\section*{Queue time at a polisher fed by irregular transport}

\subsection*{Problem}

A chemical-mechanical polisher processes one lot at a time, first come, first served. Its buffer has unlimited room, and it works whenever a lot is present. The following times and probabilities are assumed parameters of a model tool.

One polishing pass takes $\tau=30$ min. With probability $q=0.3$ a lot needs a second pass straight after the first, so its process time $S$ is $\tau$ or $2\tau$. The transport system delivers single lots. The gap $A$ between deliveries is $3\tau$ with probability $p=0.25$ and $\tau$ otherwise. All gaps and process times are mutually independent. The queue time $W$ of a lot runs from its delivery to the start of its first pass, and its steady-state mean is $W_q$.

\begin{enumerate}
\item[(a)] Derive an upper bound on $W_q$ from the means and variances of $A$ and $S$.
\item[(b)] Evaluate the bound for this polisher.
\item[(c)] The target is $W_q\le W^*=40$ min. Find the largest standard deviation of the gaps for which the bound guarantees the target at the present arrival rate. Then find the largest such arrival rate at the present variances.
\item[(d)] Calculate $W_q$ for the given distributions and account for its distance from the bound.
\end{enumerate}

\subsection*{Solution}

At each prompt, write down your prediction before reading on.

\subsubsection*{(a) From one lot to the next}

For this part, let the gaps and process times be any two independent sequences, each of independent, identically distributed, non-negative variables. Call their means $t_a$ and $t_s$ and their finite variances $v_a$ and $v_s$, and let $S$ have a finite third moment. Define the arrival rate $r$, the utilisation $u$ and the mean slack per lot $d$ by
\begin{equation}
r=\frac{1}{t_a},\qquad u=rt_s,\qquad d=t_a-t_s=\frac{1-u}{r}.
\label{eq:defs}
\end{equation}
We require $u<1$, so that $d>0$. The first lot finds the tool empty. Lot $n$ waits for $W_n$ and is processed for $S_n$, and lot $n+1$ arrives a time $A_n$ after lot $n$.

\paragraph{Predict.} How long does lot $n+1$ wait, and what happens if it arrives after lot $n$ has left?

\medskip
Measured from its own arrival, lot $n$ leaves at $W_n+S_n$. If the next lot comes earlier, that lot waits for the difference. If it comes later, the polisher stands idle for a time $I_n$. With $U_n=S_n-A_n$,
\begin{equation}
W_{n+1}=\max(0,\,W_n+U_n),\qquad I_n=\max(0,\,-W_n-U_n).
\label{eq:lindley}
\end{equation}
The first relation is Lindley's recursion. At least one of the two quantities is zero, so
\begin{equation}
W_{n+1}-I_n=W_n+U_n,\qquad W_{n+1}I_n=0.
\label{eq:split}
\end{equation}
For $u<1$, Lindley's theorem states that the distribution of $W_n$ converges to a unique stationary distribution. By the Kiefer--Wolfowitz moment theorem, the finite third moment of $S$ gives that distribution a finite second moment. All averages $E[\,\cdot\,]$ below refer to this steady state, in which $W_n$ and $W_{n+1}$ have the same moments.

\paragraph{Predict.} Will averaging the first relation in \eqref{eq:split} give $W_q$?

\medskip
It will not, because $W_q$ appears on both sides and cancels. What remains is the mean idle time per lot:
\begin{equation}
E[I]=-E[U]=d.
\label{eq:idle}
\end{equation}
To keep $W_q$, square the relation before averaging. The cross term on the left vanishes by \eqref{eq:split}. On the right, $W_n$ is built from earlier gaps and process times and is therefore independent of $U_n$, so $E[W_nU_n]=-W_qd$. Hence
\begin{equation}
E[W^2]+E[I^2]=E[W^2]-2W_qd+E[U^2].
\end{equation}
The finite term $E[W^2]$ cancels. Independence of $A$ and $S$ gives $E[U^2]=v_a+v_s+d^2$, and \eqref{eq:idle} gives $E[I^2]=\mathrm{Var}(I)+d^2$. Therefore
\begin{equation}
W_q=\frac{v_a+v_s-\mathrm{Var}(I)}{2d}.
\label{eq:identity}
\end{equation}

\paragraph{Predict.} The variance of the idle time is still unknown. Which of its properties turns \eqref{eq:identity} into a bound?

\medskip
A variance cannot be negative, so dropping it cannot lower the right-hand side. Inserting $d$ from \eqref{eq:defs} gives Kingman's bound $W_K$:
\begin{equation}
W_q\le W_K=\frac{v_a+v_s}{2d}=\frac{r\,(v_a+v_s)}{2(1-u)}.
\label{eq:kingman}
\end{equation}
A rate in $\mathrm{min^{-1}}$ times a variance in $\mathrm{min^2}$ is a time in minutes, as required.

\subsubsection*{(b) The bound for the polisher}

\paragraph{Predict.} Which contributes more to $W_K$, the irregular transport or the second pass?

\medskip
A variable that exceeds its base value by $\Delta$ with probability $f$, and equals it otherwise, has its mean $f\Delta$ above the base and variance $f(1-f)\Delta^2$. Thus
\begin{align}
t_a&=(1+2p)\tau=45\ \mathrm{min}, & v_a&=4p(1-p)\tau^2=675\ \mathrm{min^2},\\
t_s&=(1+q)\tau=39\ \mathrm{min}, & v_s&=q(1-q)\tau^2=189\ \mathrm{min^2}.
\end{align}
It follows that $r=0.0222\ \mathrm{min^{-1}}$, $u=0.867$ and $d=6$ min. Since $u<1$ and both variables are bounded, the premises of part (a) hold, and
\begin{equation}
W_K=\frac{675\ \mathrm{min^2}+189\ \mathrm{min^2}}{2\times 6\ \mathrm{min}}=72\ \mathrm{min}.
\end{equation}
Transport contributes the larger share, $v_a/(v_a+v_s)=78.1$\,\%.

\subsubsection*{(c) Guaranteeing the target}

By \eqref{eq:kingman}, the target is guaranteed when $v_a+v_s\le 2dW^*$.

\paragraph{Predict.} Which quantity in this condition changes if deliveries become more regular, and which if every gap is lengthened by the same amount?

\medskip
More regular deliveries at the same rate reduce $v_a$ and leave $d$ unchanged. The standard deviation of the gaps, now 26.0 min, must satisfy
\begin{equation}
\sqrt{v_a}\le\sqrt{2dW^*-v_s}=17.1\ \mathrm{min}.
\end{equation}
Lengthening every gap by the same amount increases $d$ and leaves both variances unchanged. The condition becomes $d\ge(v_a+v_s)/(2W^*)$, or
\begin{equation}
r\le\left(t_s+\frac{v_a+v_s}{2W^*}\right)^{-1}=0.0201\ \mathrm{min^{-1}}.
\end{equation}
The first remedy keeps the throughput, whereas the second gives up at least 9.64\,\% of it.

\subsubsection*{(d) The mean queue time itself}

\paragraph{Predict.} For the original polisher $W_K$ exceeds $W^*$. Does this prove that the target is missed?

\medskip
It does not: an upper bound above the target leaves $W_q$ free to lie on either side. To decide, we use the full distributions. The step $U/\tau$ takes the values $+1$, $0$, $-1$ and $-2$, with respective probabilities
\begin{equation}
a=q(1-p),\quad b_0=(1-q)(1-p),\quad b_1=qp,\quad b_2=(1-q)p.
\end{equation}
Queue times are therefore whole multiples of $\tau$. Let $T_k$ be the stationary probability that $W\ge k\tau$, so that $T_0=1$. For $k\ge1$, recursion \eqref{eq:lindley} gives
\begin{equation}
T_k=aT_{k-1}+b_0T_k+b_1T_{k+1}+b_2T_{k+2}.
\end{equation}

\paragraph{Predict.} Which trial form solves a linear recurrence with constant coefficients and can decay to zero?

\medskip
Try $T_k=z^k$. Because the four probabilities sum to one, the resulting cubic factors as
\begin{equation}
(z-1)\left[b_2z^2+(b_1+b_2)z-a\right]=0.
\end{equation}
The bracket equals $-a<0$ at $z=0$ and $2p-q=d/\tau>0$ at $z=1$, so it has a root between them:
\begin{equation}
z=\frac{\sqrt{(b_1+b_2)^2+4ab_2}-(b_1+b_2)}{2b_2}=0.626.
\end{equation}
This root gives a stationary distribution, $P(W=k\tau)=(1-z)z^k$, which by uniqueness is the one we seek. Its mean is
\begin{equation}
W_q=\tau\sum_{k=1}^{\infty}T_k=\frac{\tau z}{1-z}=50.2\ \mathrm{min}.
\end{equation}
The model polisher obeys the bound and misses the target.

\paragraph{Predict.} Which term accounts for the difference $W_K-W_q$?

\medskip
By \eqref{eq:identity}, it is the dropped term $\mathrm{Var}(I)/(2d)$, which we can now calculate separately. The idle time is $\tau$ when $W=0$ and $U=-\tau$, or when $W=\tau$ and $U=-2\tau$. It is $2\tau$ when $W=0$ and $U=-2\tau$, and zero in the remaining cases. Hence
\begin{equation}
\mathrm{Var}(I)=\tau^2(1-z)(b_1+b_2z+4b_2)-d^2=262\ \mathrm{min^2}.
\end{equation}
Dividing by $2d$ gives 21.8 min. Subtracting this from the bound of 72 min recovers the mean queue time of 50.2 min.

The plot below shows $W_K$ and $W_q$ against the probability $p$ of a long gap, with $\tau=30$ min and $q=0.3$ held fixed. Both rise steeply as $p$ falls towards $q/2$, where the slack $d$ vanishes, while their distance $\mathrm{Var}(I)/(2d)$ changes much less, so the bound is relatively tightest at high utilisation. The polisher meets the target from $p=0.273$ upwards, but the bound guarantees this only from $p=0.363$.

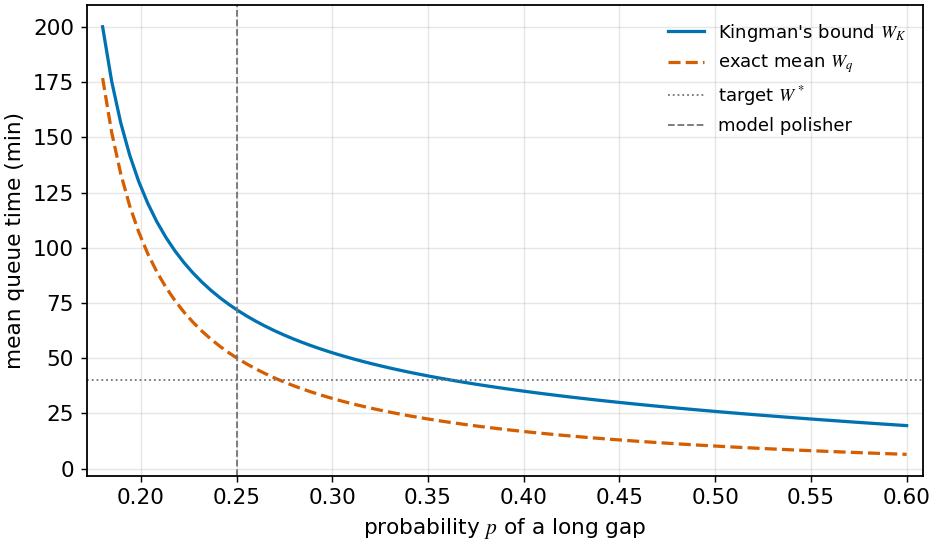

